\section*{Random-line transmission of an unresolved tin array: limits and scaling}

\subsection*{Model and transmission law}

A beam with a flat spectrum crosses a uniform slab of Sn$^{10+}$ ions with column density $N$. Level populations are fixed, attenuation is by lines alone, and emission, including stimulated emission, is left out. Line $j$, centred at photon energy $E_j$, adds the optical depth $S_j\phi(E-E_j)$. The common profile $\phi$ has unit area and, in SI units,
\begin{equation}
S_j=\frac{\pi\hbar q_e^2}{2\varepsilon_0m_ec}\,Nf_j ,
\end{equation}
where $f_j$ is the absorption oscillator strength times the fractional population of the lower level. The centres form a Poisson process of mean spacing $d$ that extends beyond both edges of the observed band. The strengths are identically distributed and independent of each other and of the positions. With brackets for ensemble averages, the mean equivalent width is
\begin{equation}
W=\Big\langle\int_{-\infty}^{\infty}\big[1-e^{-S\phi(E)}\big]\,dE\Big\rangle .
\end{equation}

Take a window of width $D$ centred on some photon energy. Each line in it multiplies the transmission there by an independent factor of mean $1-W_D/D$, where $W_D$ is $W$ with the integral cut to the window. Averaging over the Poisson number $k$ of lines gives
\begin{equation}\label{eq:law}
\mathcal T=\lim_{D\to\infty}\sum_{k=0}^{\infty}e^{-D/d}\frac{(D/d)^k}{k!}\Big(1-\frac{W_D}{D}\Big)^k=e^{-W/d}.
\end{equation}
The mean optical depth is $\bar\tau=\langle S\rangle/d$. Since $1-e^{-\tau}<\tau$ for $\tau>0$, we have $W<\langle S\rangle$, so $\mathcal T$ exceeds the smooth-opacity value $e^{-\bar\tau}$. The equivalent width is concave in $S$, so by Jensen's inequality a spread of strengths at fixed $\bar\tau$ raises $\mathcal T$ further. From here on all strengths are equal.

\subsection*{Dimensionless groups}

Ions of mass $M$ with a Maxwellian distribution at temperature $T_i$ give the Doppler $1/e$ half-width $\Delta=E_0\sqrt{2k_BT_i/Mc^2}$, evaluated for all lines at the band centre $E_0$. Each line also has a Lorentzian full width at half maximum $\Gamma$, taken independent of density. With the bandwidth $B$, the five energies $S$, $d$, $\Delta$, $\Gamma$, $B$ form four ratios:
\begin{equation}
\tau_0=\frac{S}{\sqrt\pi\,\Delta},\qquad \beta=\frac{\sqrt\pi\,\Delta}{d},\qquad a=\frac{\Gamma}{2\Delta},\qquad n=\frac Bd .
\end{equation}
These are the Doppler peak depth, the filling, the damping and the mean line count. With $x=(E-E_j)/\Delta$, one line has optical depth $\tau_0H(a,x)$, where
\begin{equation}\label{eq:voigt}
H(a,x)=\frac a\pi\int_{-\infty}^{\infty}\frac{e^{-y^2}\,dy}{(x-y)^2+a^2},\qquad H(0,x)=e^{-x^2}.
\end{equation}
Then $\bar\tau=\beta\tau_0$, and Eq.~\eqref{eq:law} becomes
\begin{equation}\label{eq:g}
\tau_{\rm eff}\equiv-\ln\mathcal T=\beta g,\qquad
g=\frac1{\sqrt\pi}\int_{-\infty}^{\infty}\big[1-e^{-\tau_0H(a,x)}\big]\,dx .
\end{equation}

\subsection*{Peak depth $\tau_0$, at $a=0$}

For small $\tau_0$, expand the exponential and integrate the Gaussians:
\begin{equation}\label{eq:weak}
g=\sum_{k=1}^{\infty}\frac{(-1)^{k+1}\tau_0^k}{k!\sqrt k}=\tau_0-\frac{\tau_0^2}{2\sqrt2}+\frac{\tau_0^3}{6\sqrt3}-\dots
\end{equation}
The first term reproduces the smooth opacity.

For large $\tau_0$, put $L=\ln\tau_0$, integrate by parts and substitute $u=\tau_0e^{-x^2}$:
\begin{equation}\label{eq:strong}
\begin{split}
g&=\frac2{\sqrt\pi}\int_0^{\tau_0}e^{-u}\sqrt{L-\ln u}\;du\\
&\simeq2\sqrt{\frac L\pi}\Big[1+\frac{\gamma}{2L}-\frac{\gamma^2+\pi^2/6}{8L^2}\Big].
\end{split}
\end{equation}
The expansion uses the means $-\gamma$ and $\gamma^2+\pi^2/6$ of $\ln u$ and $\ln^2u$ under the weight $e^{-u}$, with $\gamma$ Euler's constant. Each line now blacks out an interval $W\simeq2\Delta\sqrt L$, and $e^{-W/d}$ is the probability that no centre lies within $W/2$ of a given energy: the light passes through gaps.

We define the saturation crossover $\tau_*$ by $g=\tau_0/2$, where the effective depth is half the mean depth. Solving gives $\tau_*=2.47$.

Let $s=d\ln g/d\ln\tau_0$. Because $\tau_0\propto NT_i^{-1/2}$ and $\beta\propto T_i^{1/2}$ at fixed populations,
\begin{equation}\label{eq:slopes}
\frac{\partial\ln\tau_{\rm eff}}{\partial\ln N}=s,\qquad
\frac{\partial\ln\tau_{\rm eff}}{\partial\ln T_i}=\frac{1-s}{2}.
\end{equation}
Weak lines have $s\simeq1-\tau_0/(2\sqrt2)$, so $\tau_{\rm eff}$ follows the column. Saturated lines have $s\simeq1/(2L)$, so it follows the Doppler width.

\subsection*{Filling $\beta$, at $a=0$}

For small $\beta$ at fixed $\tau_0$, $\mathcal T\simeq1-\beta g+(\beta g)^2/2$. The linear term counts isolated lines and the quadratic term corrects for overlap. The expansion parameter reaches unity at $W=d$.

For large $\beta$ at fixed $\bar\tau$, insert $\tau_0=\bar\tau/\beta$ in Eq.~\eqref{eq:weak}. The inequality $1-e^{-\tau}\ge\tau-\tau^2/2$ makes the leading correction an upper bound as well:
\begin{equation}\label{eq:smooth}
\ln\frac{\mathcal T}{e^{-\bar\tau}}=\frac{\bar\tau^2}{2\sqrt2\,\beta}-\frac{\bar\tau^3}{6\sqrt3\,\beta^2}+\dots\le\frac{\bar\tau^2}{2\sqrt2\,\beta}.
\end{equation}
Smooth opacity therefore gives $\mathcal T$ with small relative error when $\beta\gg\bar\tau^2$. For $\bar\tau>1$ this is stricter than $\tau_0\ll1$.

Attenuation to $\mathcal T=1/e$ requires $\beta g=1$. Inverting Eqs.~\eqref{eq:weak} and \eqref{eq:strong} gives
\begin{equation}
\bar\tau\simeq1+\frac1{2\sqrt2\,\beta}\quad(\beta\gg1),\qquad
\ln\tau_0\simeq\frac{\pi}{4\beta^2}-\gamma\quad(\beta\ll1).
\end{equation}
At the saturation crossover $g=\tau_*/2$, so the condition is met there for $\beta=2/\tau_*=0.811$: in a sparser array the lines saturate before $\mathcal T$ falls to $1/e$.

\subsection*{Damping $a$}

The Fourier form of Eq.~\eqref{eq:voigt} is $H=\pi^{-1/2}\int_0^\infty e^{-v^2/4-av}\cos(vx)\,dv$. To first order in $a$ it gives
\begin{equation}\label{eq:first}
H\simeq e^{-x^2}-\frac{2a}{\sqrt\pi}\,{}_1F_1\big(1;\tfrac12;-x^2\big),
\end{equation}
with ${}_1F_1$ the confluent hypergeometric function. Far from the centre, expanding the denominator of Eq.~\eqref{eq:voigt} in $1/x$ gives
\begin{equation}
\tau_0H\simeq\frac b{x^2}\Big[1+\frac{3/2-a^2}{x^2}\Big],\qquad b=\frac{a\tau_0}{\sqrt\pi}.
\end{equation}

For $a\ll1$ and $L\gg1$ the Doppler core is black out to $|x|\simeq\sqrt L$. If $b\ll L$, the wings beyond it are thin, and integrating $b/x^2$ over both adds $2b/\sqrt{\pi L}$ to $g$. If $b\gg\max(1,L,a^2)$, the absorption edge lies in the wings. Integrating $1-e^{-b/x^2}$, with the $x^{-4}$ term as a perturbation, then gives
\begin{equation}\label{eq:wing}
g\simeq2\sqrt b\,\Big[1+\frac{3/2-a^2}{4b}\Big].
\end{equation}
At leading order $W=\sqrt{2S\Gamma}$, so $\tau_{\rm eff}$ grows as $N^{1/2}$ and is independent of $T_i$. For $a\ll1$, the leading terms of Eqs.~\eqref{eq:strong} and \eqref{eq:wing} meet at the wing crossover $\tau_w$, the larger root of
\begin{equation}
\sqrt\pi\,a\,\tau_w=\ln\tau_w .
\end{equation}

As $a\to\infty$ the profile becomes Lorentzian and $\Delta$ drops out. The width is then given by the Ladenburg--Reiche formula,
\begin{equation}
W=\pi\Gamma z\,e^{-z}\big[I_0(z)+I_1(z)\big],\qquad z=\frac S{\pi\Gamma},
\end{equation}
with modified Bessel functions $I_0$ and $I_1$. It passes from $S(1-z/2)$ at small $z$ to $\sqrt{2S\Gamma}\,[1-1/(8z)]$ at large $z$, and the leading terms meet at $z=2/\pi$.

\subsection*{Line count $n$}

The band average $\mathcal T_B$ of one particular array has mean $\mathcal T$. Put $A=1-e^{-S\phi}$ and $C(\epsilon)=\int A(E)A(E+\epsilon)\,dE$. Applying Eq.~\eqref{eq:law} to the summed optical depths at two energies $\epsilon$ apart gives the transmission covariance $\mathcal T^2(e^{C/d}-1)$. As $B\to0$, the variance of $\mathcal T_B$ tends to this expression at $\epsilon=0$. For any $B$, the relations $0\le C\le W$ and $\int C\,d\epsilon=W^2$, with the convexity of the exponential, give
\begin{equation}\label{eq:var}
\frac{\operatorname{Var}\mathcal T_B}{\mathcal T^2}\le\frac{\tau_{\rm eff}\,(e^{\tau_{\rm eff}}-1)}{n}.
\end{equation}
A single array thus follows Eq.~\eqref{eq:law} when $n\gg\tau_{\rm eff}(e^{\tau_{\rm eff}}-1)$.

\subsection*{Numbers for a model Sn$^{10+}$ array}

The ion mass is $119$ amu. The assumed parameters are $E_0=92$ eV, $B=4$ eV, $n=400$, $f=0.01$ per line, $k_BT_i=30$ eV and $\Gamma=0.1$ meV; all results below belong to this model. They give $d=10$ meV, $\Delta=2.14$ meV, $\beta=0.379$ and $a=0.0234$.

Saturation sets in at $N=8.52 \times 10^{15}\ \mathrm{cm^{-2}}$. The wing crossover is $\tau_w=114$, or $N=3.96 \times 10^{17}\ \mathrm{cm^{-2}}$. The table evaluates Eq.~\eqref{eq:g} by quadrature, with the profile of Eq.~\eqref{eq:first} in the last column.

\begin{center}
\begin{tabular}{cccccc}
\hline
$N$ (cm$^{-2}$) & $\tau_0$ & $\bar\tau$ & $e^{-\bar\tau}$ & $\mathcal T$, $a=0$ & $\mathcal T$, damped\\
\hline
$1.0 \times 10^{15}$ & $0.289$ & $0.110$ & $0.896$ & $0.905$ & $0.905$\\
$1.0 \times 10^{16}$ & $2.89$ & $1.10$ & $0.334$ & $0.606$ & $0.597$\\
$3.0 \times 10^{16}$ & $8.68$ & $3.29$ & $0.0371$ & $0.502$ & $0.483$\\
$1.0 \times 10^{17}$ & $28.9$ & $11.0$ & $1.71 \times 10^{-5}$ & $0.432$ & $0.390$\\
\hline
\end{tabular}
\end{center}

The first row lies below $\tau_*$, and the other three lie between $\tau_*$ and $\tau_w$. Damping lowers the transmission in each row but leaves it above the smooth value.

The plot below shows $\mathcal T$ against $N$ at fixed $\beta=0.379$, for $a=0$ and $a=0.0234$, together with the smooth value and the wing limit $\exp(-\sqrt{2S\Gamma}/d)$. Both curves follow $e^{-\bar\tau}$ for weak lines, but beyond $\tau_*$ they fall far more slowly, because light passes through the gaps between saturated lines. Beyond $\tau_w$ the undamped curve keeps its slow decline, while the wings close the gaps and the damped curve approaches the wing limit.

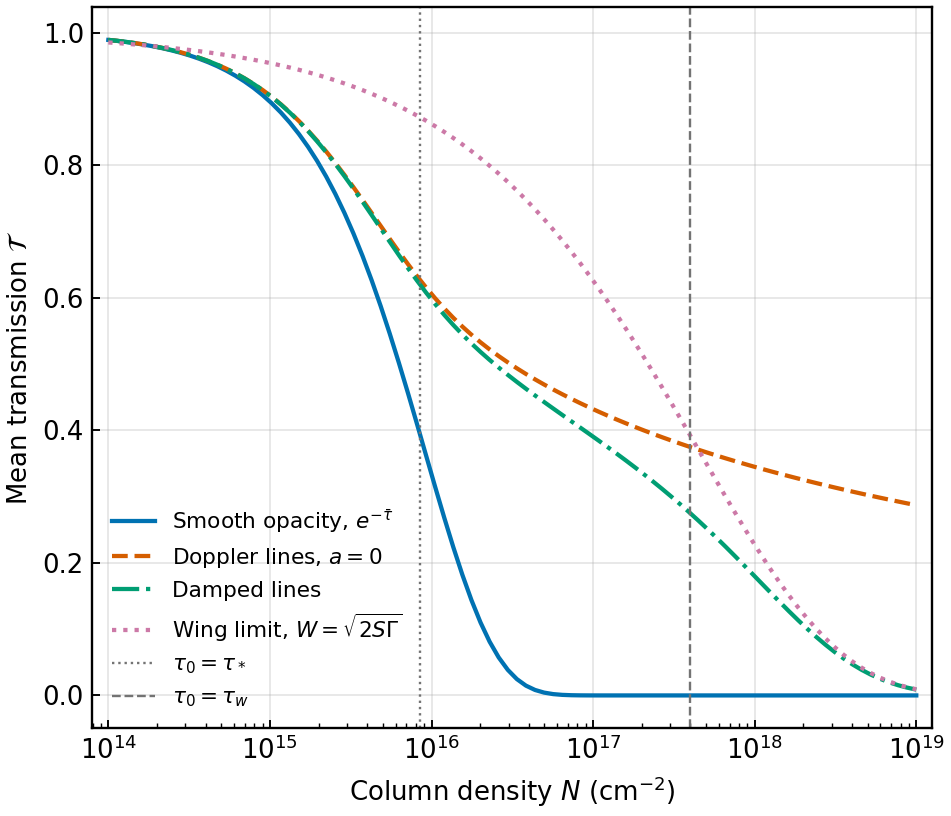

For the third row at $a=0$, the transmission is $13.5$ times the smooth value. The exponents of Eq.~\eqref{eq:slopes} are $0.205$ for the column and $0.398$ for the temperature. Equation~\eqref{eq:var} limits the relative standard deviation between arrays to $4.1$\,\%. By Eq.~\eqref{eq:smooth}, dividing the same total strength among $4.24 \times 10^{4}$ randomly placed lines in the band suffices to bring $\mathcal T$ within a factor $1.1$ of $e^{-\bar\tau}$.